# An energy tolerance and what it leaves open

In the ion H⁻ the two electrons' momenta are correlated. The average $\langle w\rangle=\langle\mathbf p_1\cdot\mathbf p_2\rangle$, in atomic units, governs part of the isotope shift of the electron affinity. A variational calculation chooses its wave function by the energy alone, then uses that function to compute $\langle w\rangle$.

Take the nucleus as fixed and use the trial function

$$\psi=e^{-ks}\left(1+b_1ku+b_2k^2t^2\right),$$

where $s=r_1+r_2$, $t=r_1-r_2$, and $u$ is the distance between the electrons. All three parameters were first optimized for the lowest energy. Then $b_1$ alone was varied. Both curves show changes from the values at the optimum.

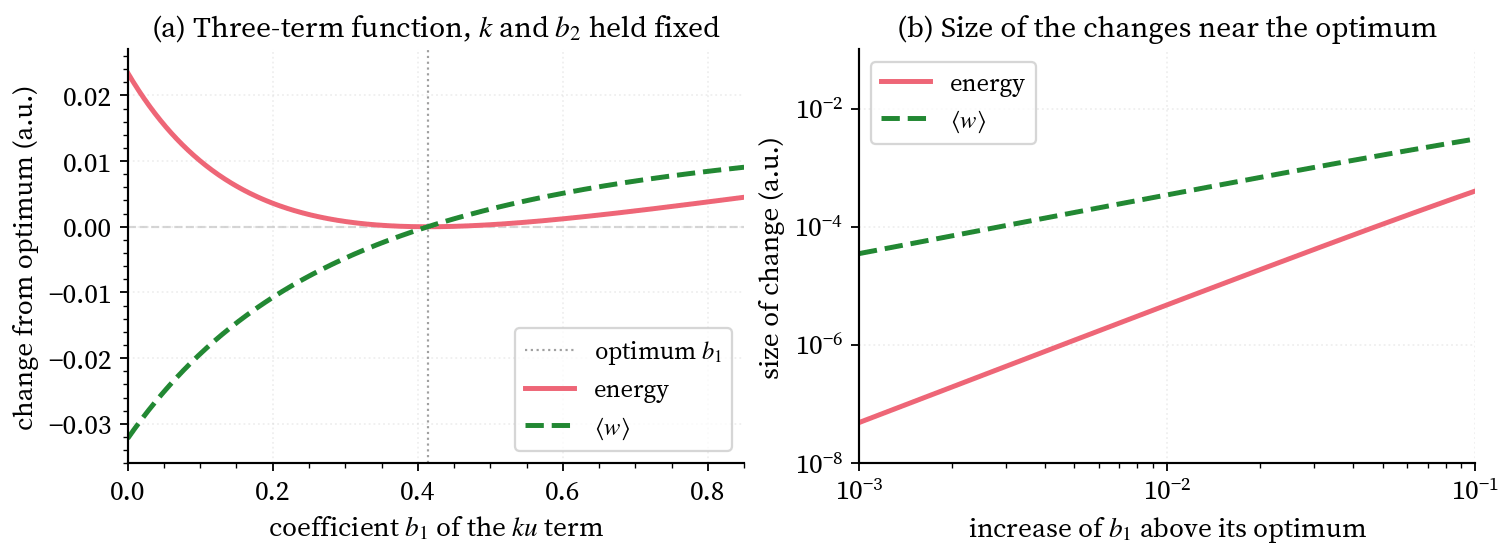

## Exercise

**(a)** From panel (b), find the power of the displacement $\delta$ of $b_1$ with which each quantity changes close to the optimum. Explain both powers by expanding the averages in $\delta$.

**(b)** A program stops adjusting $b_1$ once the energy is within $10^{-6}$ a.u. of its minimum on this curve. How far can $\langle w\rangle$ then be from its value at the optimum? What energy tolerance would bring this down to $10^{-5}$ a.u.?

**(c)** A 525-term expansion lowers the energy by a further 0.0024 a.u. and gives $\langle w\rangle=0.0329$, against 0.0322 for the optimized three-term function. Use panel (a) to judge whether the energy difference alone would have led you to expect such close agreement.

## Solution

**(a)** Follow each line from $\delta=10^{-3}$ to $10^{-2}$. The dashed green line climbs one decade and the salmon line two, so

$$|\Delta\langle w\rangle|\propto\delta,\qquad \Delta E\propto\delta^2 .$$

Write the displaced function as $\psi_0+\delta\,\chi$, with $\chi=ku\,e^{-ks}$. For any operator $O$ with average $\langle O\rangle_0$ at the optimum, the real functions used here give

$$\Delta\langle O\rangle=2\delta\,\frac{\langle\chi|O-\langle O\rangle_0|\psi_0\rangle}{\langle\psi_0|\psi_0\rangle}+O(\delta^2).$$

For the Hamiltonian, the linear term is zero because $b_1$ was chosen to make the energy stationary. No such condition was imposed on $w$, so its linear term survives.

This does not require $\psi_0$ to be an eigenstate, and here it is not one. Optimization makes $(H-E_0)\psi_0$ orthogonal to $\chi$; in an eigenstate $(H-E_0)\psi_0$ would itself vanish, removing the linear energy term for every allowed change of the function.

**(b)** Find the height $10^{-6}$ on the salmon line, then go straight up to the green one. The change in $\langle w\rangle$ there is about $1.6\times10^{-4}$ a.u., over a hundred times the energy tolerance.

Eliminating $\delta$ from the two power laws gives

$$|\Delta\langle w\rangle|\approx C\sqrt{\Delta E},\qquad C\approx\frac{1.6\times10^{-4}}{\sqrt{10^{-6}}}=0.16 .$$

For $|\Delta\langle w\rangle|=10^{-5}$, the energy must therefore lie within

$$\Delta E\approx\left(\frac{10^{-5}}{0.16}\right)^2\approx4\times10^{-9}\ \text{a.u.}$$

of the minimum. This is below the lower edge of the panel, but the power laws carry us there. A sixteenfold gain in $\langle w\rangle$ costs a factor of about 250 in energy.

**(c)** Draw a horizontal line at $+0.0024$ in panel (a). It cuts the salmon curve twice, once on each side of the dotted line. At these two values of $b_1$, the green curve lies near $-0.009$ and $+0.007$. The same energy excess thus accompanies changes of either sign, each roughly ten times the actual difference,

$$0.0322-0.0329=-0.0007\ \text{a.u.}$$

The energy alone gave no reason to expect such close agreement. The comparison sets a scale, not a bound: the larger expansion changes the function in many ways besides moving $b_1$.

A seven-term expansion containing these three terms supports this judgement. It lowers the energy, yet gives $\langle w\rangle=0.0356$, farther from 0.0329 than the three-term value. A better energy need not bring a better value of another average.